\section*{Which mesh spacing recovers the charge best from a potential stored in double precision?}

\textbf{Question.} I have the electrostatic potential $\psi(x)$ of a depleted n-type GaAs layer, stored in double precision on a uniform mesh of spacing $h$. I want the charge density back, so I form the central second difference of the stored values and multiply by $-\varepsilon$. A smaller $h$ should reduce the discretisation error, but I also divide the rounding errors of the potential by $h^2$. Which $h$ gives the smallest guaranteed error, and what charge error remains at the depletion edge? I would like to see where each factor comes from.

\bigskip
\textbf{Answer.} The guaranteed error is the sum of a term growing as $h^2$ and a term falling as $h^{-2}$. I derive both terms, minimise their sum, and then work out the fourth derivative of the potential that the depletion edge requires.

\subsection*{Premises and conventions}

The permittivity $\varepsilon$ is uniform, and Poisson's equation reads
\begin{equation}
\varepsilon\,\psi''(x)=-\rho(x). \label{poisson}
\end{equation}
Let $I$ be a fixed interval that contains the nodes $x-h$, $x$ and $x+h$. On $I$ the potential has a continuous fourth derivative, and there are two positive constants with
\begin{equation}
|\psi|\le \Psi,\qquad |\psi''''|\le M \qquad\text{on } I. \label{bounds}
\end{equation}
Because $I$ is fixed, $\Psi$ and $M$ do not depend on $h$.

The stored potential is the solution of \eqref{poisson}, sampled at the nodes and then rounded:
\begin{equation}
\tilde\psi_j=\psi_j(1+\delta_j),\qquad |\delta_j|\le u,\qquad j\in\{-,0,+\}. \label{round}
\end{equation}
Here $\psi_\pm=\psi(x\pm h)$ and $\psi_0=\psi(x)$. For double precision with rounding to nearest, and nonzero values in the normal range, $u=2^{-53}$. The arithmetic performed on the stored values is taken to add no further rounding. The recovered charge density is
\begin{equation}
\rho_h=-\varepsilon\tilde D,\qquad
\tilde D=\frac{\tilde\psi_+-2\tilde\psi_0+\tilde\psi_-}{h^2}. \label{recovered}
\end{equation}

\subsection*{Step 1: separate the two errors}

Let $D=(\psi_+-2\psi_0+\psi_-)/h^2$ be the same difference formed from unrounded values. Adding and subtracting $D$ and using the triangle inequality gives
\begin{equation}
|\tilde D-\psi''(x)|\le |D-\psi''(x)|+|\tilde D-D|. \label{split}
\end{equation}
The first term is the truncation error and the second is the rounding error. By \eqref{poisson} and \eqref{recovered}, the charge error $|\rho_h-\rho|$ is $\varepsilon$ times the left side.

\subsection*{Step 2: truncation error}

Taylor's theorem with integral remainder, applied to the right and to the left of $x$, gives
\begin{equation}
\psi_\pm=\psi_0\pm h\psi'+\frac{h^2}{2}\psi''\pm\frac{h^3}{6}\psi'''
+\int_0^h\frac{(h-t)^3}{6}\,\psi''''(x\pm t)\,dt ,
\end{equation}
with the derivatives outside the integral taken at $x$. In the sum $\psi_++\psi_-$ the odd terms cancel. Subtracting $2\psi_0$ and dividing by $h^2$ leaves
\begin{equation}
D-\psi''(x)=\frac{1}{h^2}\int_0^h\frac{(h-t)^3}{6}
\left[\psi''''(x+t)+\psi''''(x-t)\right]dt. \label{remainder}
\end{equation}
The weight $(h-t)^3/6$ is nonnegative and its integral is $h^4/24$. The bracket has magnitude at most $2M$. Hence
\begin{equation}
|D-\psi''(x)|\le\frac{2M}{h^2}\,\frac{h^4}{24}=\frac{Mh^2}{12}. \label{trunc}
\end{equation}

\subsection*{Step 3: rounding error}

Inserting \eqref{round} into the difference gives
\begin{equation}
\tilde D-D=\frac{\psi_+\delta_+-2\psi_0\delta_0+\psi_-\delta_-}{h^2}.
\end{equation}
Each $|\delta_j|$ is at most $u$ and each $|\psi_j|$ is at most $\Psi$. The magnitudes of the weights add up to $1+2+1=4$, so
\begin{equation}
|\tilde D-D|\le\frac{4u\Psi}{h^2}. \label{rounding}
\end{equation}

Neither numerical factor can be lowered on these premises. For $\psi=Mx^4/24$ at $x=0$ the second derivative vanishes while $D=Mh^2/12$, which attains \eqref{trunc}. For three samples equal to $\Psi$ and $(\delta_-,\delta_0,\delta_+)=(u,-u,u)$, a choice that $|\delta_j|\le u$ admits, the rounding error equals $4u\Psi/h^2$, which attains \eqref{rounding}.

\subsection*{Step 4: minimise the guaranteed error}

Together, \eqref{split}, \eqref{trunc} and \eqref{rounding} give
\begin{equation}
|\tilde D-\psi''(x)|\le E(h),\qquad E(h)=\frac{Mh^2}{12}+\frac{4u\Psi}{h^2}. \label{E}
\end{equation}
Completing the square turns this into
\begin{equation}
E(h)=\left(h\sqrt{\frac{M}{12}}-\frac{1}{h}\sqrt{4u\Psi}\right)^2
+2\sqrt{\frac{u\Psi M}{3}}. \label{square}
\end{equation}
The last term does not contain $h$, and the square is nonnegative. It vanishes when $h^2\sqrt{M/12}=\sqrt{4u\Psi}$, which has one positive solution. Therefore
\begin{equation}
\boxed{\,h_*=\left(\frac{48\,u\Psi}{M}\right)^{1/4},\qquad
E(h_*)=2\sqrt{\frac{u\Psi M}{3}}\,} \label{result}
\end{equation}
provided that $x\pm h_*$ lie in $I$. At $h_*$ the truncation and rounding bounds are equal. What is minimised is the bound, so $h_*$ is the spacing with the smallest error that these premises guarantee.

The cost of another spacing follows by putting $h=\lambda h_*$ into \eqref{E}. Each term equals $E(h_*)/2$ at $\lambda=1$, and they scale as $\lambda^2$ and $\lambda^{-2}$:
\begin{equation}
\frac{E(\lambda h_*)}{E(h_*)}=\frac{\lambda^2+\lambda^{-2}}{2}. \label{penalty}
\end{equation}
A spacing too large by some factor thus costs as much as one too small by the same factor.

\subsection*{Step 5: the zero of potential matters}

Replacing $\psi$ by $\psi-C$ with a constant $C$ changes neither $\psi''$ nor $M$, but it changes $\Psi$. If $\psi$ runs between the lower limit $\psi_{\min}$ and the upper limit $\psi_{\max}$ on $I$, the triangle inequality gives
\begin{equation}
\psi_{\max}-\psi_{\min}\le 2\sup_I|\psi-C| .
\end{equation}
The smallest possible $\Psi$ is therefore half the range of the potential, reached with $C$ at its midpoint. The constant has to be subtracted before the values are rounded, since a later subtraction leaves the errors $\psi_j\delta_j$ in place.

For a potential that runs from zero to $\psi_b$, the midpoint choice halves $\Psi$. By \eqref{result} it lowers the least error bound by the factor $\sqrt2$ and the optimal spacing by the factor $2^{1/4}$. Below I keep the zero at the surface.

\subsection*{Step 6: fourth derivative at the depletion edge}

If the electrons in the depleted layer are dropped altogether and the doping is uniform, $\psi''$ is constant and $\psi''''=0$. The fourth derivative at the edge comes from the electron tail, so the model has to keep it.

Take a half-space $x\ge0$ in equilibrium, with uniform, fully ionised donors of density $N_D$, Boltzmann electrons and no holes. The surface is at $\psi=0$ and the neutral bulk at $\psi\to\psi_b>0$, with $\psi'\to0$. With the elementary charge $q>0$ and $V_T=k_BT/q$,
\begin{equation}
\rho=q(N_D-n),\qquad n=N_D\,e^{(\psi-\psi_b)/V_T}.
\end{equation}
Define the scaled quantities
\begin{equation}
y=\frac{\psi-\psi_b}{V_T},\qquad s=\frac{x}{L},\qquad
L=\sqrt{\frac{\varepsilon V_T}{qN_D}} .
\end{equation}
With dots for derivatives with respect to $s$, equation \eqref{poisson} becomes
\begin{equation}
\ddot y=e^y-1. \label{pb}
\end{equation}
Multiplying by $\dot y$, integrating, and fixing the constant by $y\to0$, $\dot y\to0$ in the bulk gives
\begin{equation}
\dot y^2=2(e^y-1-y). \label{first}
\end{equation}
The right side is positive for $y\ne0$, because $e^y$ lies above its tangent at zero. So $\dot y$ keeps its sign, and $y$ rises monotonically from $-\psi_b/V_T$ towards zero. It follows that $0\le\psi<\psi_b$ throughout the layer, and $\Psi=\psi_b$ is a valid constant in \eqref{bounds}.

Differentiating \eqref{pb} twice and inserting \eqref{pb} and \eqref{first},
\begin{equation}
\ddddot y=e^y(\ddot y+\dot y^2)=e^y(3e^y-3-2y)\equiv g(y). \label{g}
\end{equation}
The largest $|g|$ is needed for $y\le0$. The derivative is
\begin{equation}
g'(y)=e^y(6e^y-5-2y). \label{stationary}
\end{equation}
The bracket is a convex function of $y$ with its minimum at $y=-\ln3$, where it equals $2\ln3-3+0=2\ln 3-3$, a negative number. It is positive at $y=0$ and at $y=-3$, so it has two negative roots:

\begin{itemize}
\item $y_1=$ −2.15, where $g=$ 0.192;
\item $y_2=$ −0.319, where $g=$ −0.132.
\end{itemize}

Since $g$ vanishes at $y=0$ and for $y\to-\infty$, its extreme values are these two, and the first has the larger magnitude. Writing $g_1=g(y_1)$ and restoring units,
\begin{equation}
M=\frac{V_T\,g_1}{L^4}. \label{M}
\end{equation}
At $y_1$ the electron density is 11.6 percent of $N_D$. If the depletion edge is taken as the region where $n$ lies between one tenth and nine tenths of $N_D$, the largest fourth derivative falls inside it.

Putting $\Psi=\psi_b$ and \eqref{M} into \eqref{result}, and using $\varepsilon V_T/L^2=qN_D$, gives
\begin{equation}
h_*=L\left(\frac{48\,u\,\psi_b}{g_1V_T}\right)^{1/4},\qquad
\frac{|\rho_h-\rho|}{qN_D}\le 2\sqrt{\frac{u\,\psi_b\,g_1}{3V_T}}
\quad\text{at } h=h_*. \label{edge}
\end{equation}
At fixed $\psi_b$ and $T$, the optimal spacing scales with $L$, hence as $N_D^{-1/2}$, while the relative charge error does not depend on the doping.

\subsection*{Numerical illustration: n-type GaAs}

Take $T=$ 300 K and $N_D=$ 10¹⁶ cm$^{-3}$. The static dielectric constant is 12.87 (compiled value at 300 K, Rakita 2019). The potential difference between surface and bulk is an assumed $\psi_b=$ 0.8 V. The charge errors below are therefore those of this model layer.

The inputs give $V_T=$ 25.9 mV and $L=$ 42.9 nm, and the unit roundoff is $u=$ 1.11 × 10⁻¹⁶. Integrating $ds=dy/\dot y$ with \eqref{first} from the surface to $y_1$ places the point of largest fourth derivative at a depth of 266 nm. From \eqref{edge},
\begin{itemize}
\item the optimal spacing is $h_*=$ 0.0413 nm;
\item the relative charge error is at most 2.97 × 10⁻⁸;
\item the error in the recovered charge density, divided by $q$, is at most 2.97 × 10⁸ cm$^{-3}$.
\end{itemize}
The depth exceeds $h_*$, so the three nodes fit inside the layer, as the derivation requires.

The table compares this spacing with a coarser and a finer one. The entries are the two terms of \eqref{E}, multiplied by $\varepsilon/q$ to make them number densities.

\begin{center}
\begin{tabular}{rrrr}
$h$ (nm) & truncation (cm$^{-3}$) & rounding (cm$^{-3}$) & sum (cm$^{-3}$)\\
\hline
1 & 8.71 × 10¹⁰ & 2.53 × 10⁵ & 8.71 × 10¹⁰\\
0.0413 & 1.48 × 10⁸ & 1.48 × 10⁸ & 2.97 × 10⁸\\
0.001 & 8.71 × 10⁴ & 2.53 × 10¹¹ & 2.53 × 10¹¹
\end{tabular}
\end{center}

At 1 nm truncation dominates, and the bound is 294 times its minimum. At 0.001 nm rounding dominates, and the factor is 852. Both factors agree with \eqref{penalty}. For this layer, refining the mesh below 0.0413 nm raises the guaranteed error of the recovered charge.

The truncation bound is compared with the rounding bound in the figure, which shows both and their sum against the mesh spacing $h$, at fixed $T=$ 300 K, $N_D=$ 10¹⁶ cm$^{-3}$, $\psi_b=$ 0.8 V and dielectric constant 12.87. The two bounds cross at $h_*$, where their sum is smallest; rounding dominates at smaller spacings and truncation at larger ones.

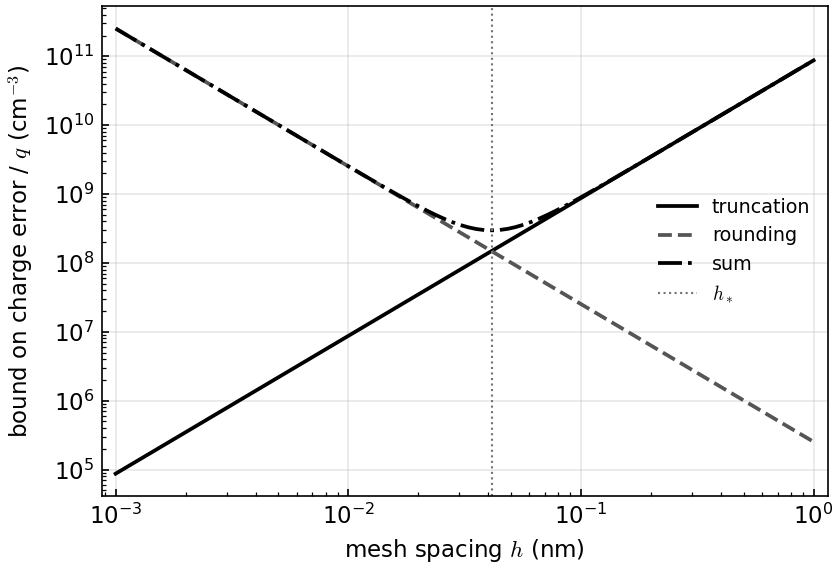

